\section*{Metal activity across a nitride field: ideal filling misapplied to ordered vacancies}

The metal activity of a nitride MN$_x$ falls as the nitrogen pressure rises, by an amount that the isotherm $x(p)$ determines. The first calculation below is \textbf{wrong}: it uses the isotherm of random site filling for a phase whose vacancies are strongly ordered.

\subsection*{Premises}

The nitride is a single phase in equilibrium with an ideal gas of N$_2$ partial pressure $p$. The temperature $T$ and the total pressure are fixed, with an inert gas making up the balance. The metal sublattice is full and there is one nitrogen site per metal atom, so $1-x$ is the vacancy fraction. With Boltzmann's constant $k$, the standard pressure $p_0$ and the pure metal as reference state, the chemical potentials per atom are
\begin{equation}
\mu_\mathrm{M}=\mu_\mathrm{M}^\circ+kT\ln a_\mathrm{M},\qquad
\mu_\mathrm{N}=\tfrac12\mu_{\mathrm{N}_2}^\circ+\tfrac12 kT\ln\frac{p}{p_0}.
\label{eq:mu}
\end{equation}
The Gibbs--Duhem relation $d\mu_\mathrm{M}+x\,d\mu_\mathrm{N}=0$ then gives the activity ratio $A$ between states 1 and 2:
\begin{equation}
\ln A\equiv\ln\frac{a_\mathrm{M}(2)}{a_\mathrm{M}(1)}=-\frac12\int_1^2 x\,d\ln p .
\label{eq:gd}
\end{equation}
For $N$ metal atoms and $n=N(1-x)$ vacancies with $\Omega$ allowed arrangements, we take the Gibbs energy as
\begin{equation}
G=NG_0+n\,e_v-kT\ln\Omega ,
\label{eq:G}
\end{equation}
where $G_0$ and the free energy per vacancy $e_v$ are independent of $x$. It follows that $\mu_\mathrm{N}=\partial(G/N)/\partial x$.

The setting is ZrN$_x$ from $x_1=0.80$ to $x_2=0.98$ at 1800 K, represented by a rock-salt model with assumed ordering. The nitrogen sites are divided into independent groups of an assumed size $m=4$, the sites of one cubic cell, and each group holds at most one vacancy. That vacancy has $g$ equivalent positions in its group: $g=1$ describes a superlattice and $g=m$ describes local order. All numerical results belong to this model and are not measured properties of zirconium nitride.

\subsection*{The wrong attempt}

Distribute the vacancies at random over all nitrogen sites:
\begin{equation}
\Omega=\binom{N}{n}\qquad\text{(wrong for this phase)}.
\label{eq:wrongcount}
\end{equation}
Stirling's formula in Eq.~\eqref{eq:G} gives $\mu_\mathrm{N}=-e_v+kT\ln[x/(1-x)]$. Equating this to the gas value in Eq.~\eqref{eq:mu} yields
\begin{equation}
\frac{x}{1-x}=K\left(\frac{p}{p_0}\right)^{1/2},\qquad
K=\exp\frac{e_v+\tfrac12\mu_{\mathrm{N}_2}^\circ}{kT}.
\label{eq:ideal}
\end{equation}
Hence $\tfrac12\,d\ln p=dx/[x(1-x)]$, and Eq.~\eqref{eq:gd} becomes $\ln A=-\int_{x_1}^{x_2}dx/(1-x)$. The activity comes out proportional to $1-x$:
\begin{equation}
A_\mathrm{id}=\frac{1-x_2}{1-x_1}=0.100\qquad\text{(wrong)}.
\label{eq:wrong}
\end{equation}
By Eq.~\eqref{eq:ideal}, crossing the field would take a pressure ratio $P=p_2/p_1$ of 150, which is also wrong.

\subsection*{The symptom}

Equation~\eqref{eq:wrong} was built from the Gibbs--Duhem relation, so substituting it back with the same isotherm reveals nothing. The test needs the equilibrium pressures of the phase itself. For the ordered model, Eq.~\eqref{eq:iso} below gives $P=2116$, which here takes the place of two pressure readings.

First, the constant $K$ fails to be constant. Solving Eq.~\eqref{eq:ideal} for $K$ at each end with these pressures gives $K_2/K_1=0.266$, although the temperature is the same.

Second, the answer violates a bound that needs no model of the sites. In a stable single phase $x$ rises with $p$, so the integrand of Eq.~\eqref{eq:gd} lies between $x_1$ and $x_2$. Therefore
\begin{equation}
P^{-x_2/2}\le A\le P^{-x_1/2},
\qquad\text{here}\qquad
0.0235\le A\le 0.0468.
\label{eq:bound}
\end{equation}
The value 0.100 exceeds the upper bound by a factor of 2.14. No stable isotherm through these two end points can produce it.

\subsection*{The faulty line}

The fault is Eq.~\eqref{eq:wrongcount}; the steps after it follow correctly from it. That count includes arrangements with two or more vacancies in one group, which the ordering forbids. Under random filling, the fraction of such groups is
\begin{equation}
f=1-x^m-m(1-x)\,x^{m-1}.
\end{equation}
This is 18.1\% at $x_1$ and 0.23\% at $x_2$. The logarithm of the overcount is not linear in $x$, so it changes the slope of $\mu_\mathrm{N}$ against $x$, and no choice of $K$ can absorb it.

\subsection*{The mended derivation}

Count groups instead of sites. There are $N/m$ groups, of which a fraction
\begin{equation}
\theta=m(1-x)
\end{equation}
holds a vacancy. Choosing these groups, and then a position in each, gives
\begin{equation}
\Omega=\binom{N/m}{n}\,g^{\,n}.
\end{equation}
With Stirling's formula, Eq.~\eqref{eq:G} becomes
\begin{equation}
\frac{G}{N}=G_0+\frac{\theta}{m}\,e_v+\frac{kT}{m}\left[\theta\ln\theta+(1-\theta)\ln(1-\theta)-\theta\ln g\right].
\end{equation}
Since $d\theta/dx=-m$, differentiation gives $\mu_\mathrm{N}=-e_v+kT\ln[g(1-\theta)/\theta]$. The isotherm, with the same $K$ as before, is
\begin{equation}
g\,\frac{1-\theta}{\theta}=K\left(\frac{p}{p_0}\right)^{1/2},
\qquad
P=\left[\frac{\theta_1(1-\theta_2)}{\theta_2(1-\theta_1)}\right]^2 .
\label{eq:iso}
\end{equation}
Now $\tfrac12\,d\ln p=-d\theta/[\theta(1-\theta)]$ and $x=1-\theta/m$, so Eq.~\eqref{eq:gd} gives
\begin{equation}
d\ln a_\mathrm{M}=\frac{1-\theta/m}{\theta(1-\theta)}\,d\theta
=\left[\frac1\theta+\frac{1-1/m}{1-\theta}\right]d\theta .
\end{equation}
Integration shows that $a_\mathrm{M}$ is proportional to $\theta\,(1-\theta)^{-(1-1/m)}$, and therefore
\begin{equation}
\boxed{A=\frac{1-x_2}{1-x_1}\left[\frac{1-m(1-x_1)}{1-m(1-x_2)}\right]^{1-1/m}}
\label{eq:right}
\end{equation}
This holds for a single phase with a full metal sublattice, independent groups, at most one vacancy per group and $1-1/m<x<1$. Both $K$ and $g$ have cancelled, so the superlattice and the locally ordered phase share the same ratio. For $m=1$ every site is independent and Eq.~\eqref{eq:right} returns the ideal law $a_\mathrm{M}\propto 1-x$.

\subsection*{The size of the error}

In the setting, $\theta_1=0.80$ and $\theta_2=0.08$. Equation~\eqref{eq:right} gives $A=0.0318$, which lies inside the bounds of Eq.~\eqref{eq:bound}. The wrong answer is too large by the factor
\begin{equation}
E=\frac{A_\mathrm{id}}{A}=\left(\frac{1-\theta_2}{1-\theta_1}\right)^{1-1/m}=3.14.
\end{equation}
The table follows the error across the field, with each ratio referred to $x_1$.

\begin{center}
\begin{tabular}{ccccc}
\hline
$x$ & $p/p_1$ (ordered) & $A_\mathrm{id}$ (wrong) & $A$ (ordered) & $E$\\
\hline
0.80 & 1 & 1 & 1 & 1\\
0.85 & 7.1 & 0.750 & 0.4460 & 1.68\\
0.90 & 36.0 & 0.500 & 0.2193 & 2.28\\
0.95 & 256 & 0.250 & 0.0884 & 2.83\\
0.98 & 2116 & 0.100 & 0.0318 & 3.14\\
\hline
\end{tabular}
\end{center}

At 1800 K the metal chemical potential falls by $-kT\ln A=0.535$ eV per atom across the field, whereas the wrong attempt gives 0.357 eV. The difference is $kT\ln E=0.178$ eV, or 17.1 kJ/mol.

An ideal vapour of metal atoms in equilibrium with the film has a pressure proportional to $a_\mathrm{M}$. A volatility diagram anchored at $x_1$ and drawn with ideal filling therefore overstates the metal pressure at $x_2$ by the factor 3.14. It also understates the nitrogen pressure needed to reach $x_2$ by a factor of 14.1.

\subsection*{Dependence on the strength of ordering}

Take $m=g=4$ and replace the prohibition by a repulsion $\varepsilon$ for each pair of vacancies in the same group. Each vacancy carries the statistical weight $z=\exp[-(e_v+\mu_\mathrm{N})/kT]=K^{-1}(p/p_0)^{-1/2}$, and each pair carries $b=\exp(-\varepsilon/kT)$. The grand partition function of a group and the vacancy fraction are
\begin{equation}
Z=1+4z+6bz^2+4b^3z^3+b^6z^4,\qquad
1-x=\frac14\,\frac{d\ln Z}{d\ln z}.
\label{eq:Z}
\end{equation}
Equation~\eqref{eq:gd} reads $d\ln a_\mathrm{M}=x\,d\ln z$, which integrates to
\begin{equation}
a_\mathrm{M}\propto z\,Z^{-1/4}.
\end{equation}
This reduces to ideal filling for $b=1$ and to Eq.~\eqref{eq:right} for $b=0$. Solving Eq.~\eqref{eq:Z} for $z$ at $x_1$ and $x_2$, with $kT=0.155$ eV and assumed repulsions of 0.1, 0.3 and 1.0 eV, gives error factors $E$ of 1.31, 1.97 and 3.10. These rise with the repulsion towards the value 3.14 for strict exclusion.

The gap between ideal filling and the curves with repulsion widens steadily across the field in the plot of the metal activity against $x$, referred to $x_1=0.80$ and drawn for $m=4$ at 1800 K. On the logarithmic axis this gap measures the error factor $E$. A repulsion of 0.1 eV leaves the activity fairly close to the ideal law, whereas the curve for 1.0 eV almost coincides with the strict exclusion of Eq.~\eqref{eq:right}.

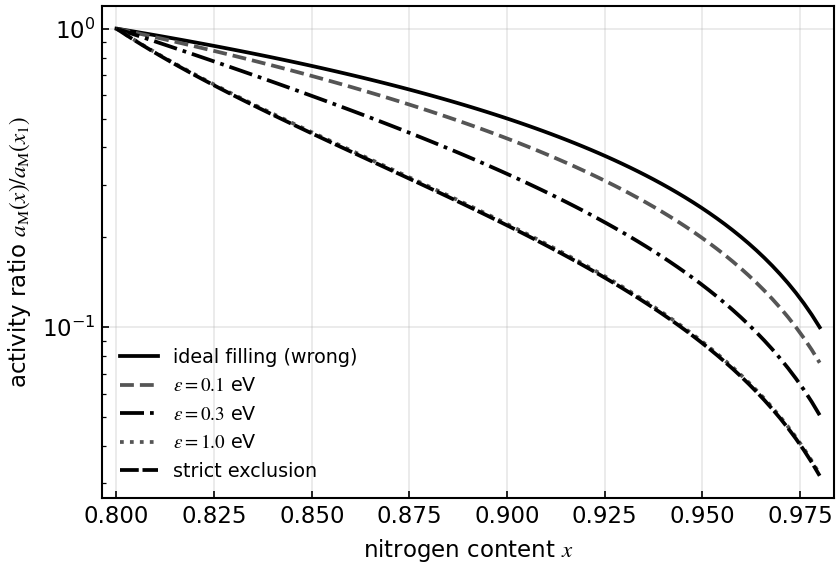

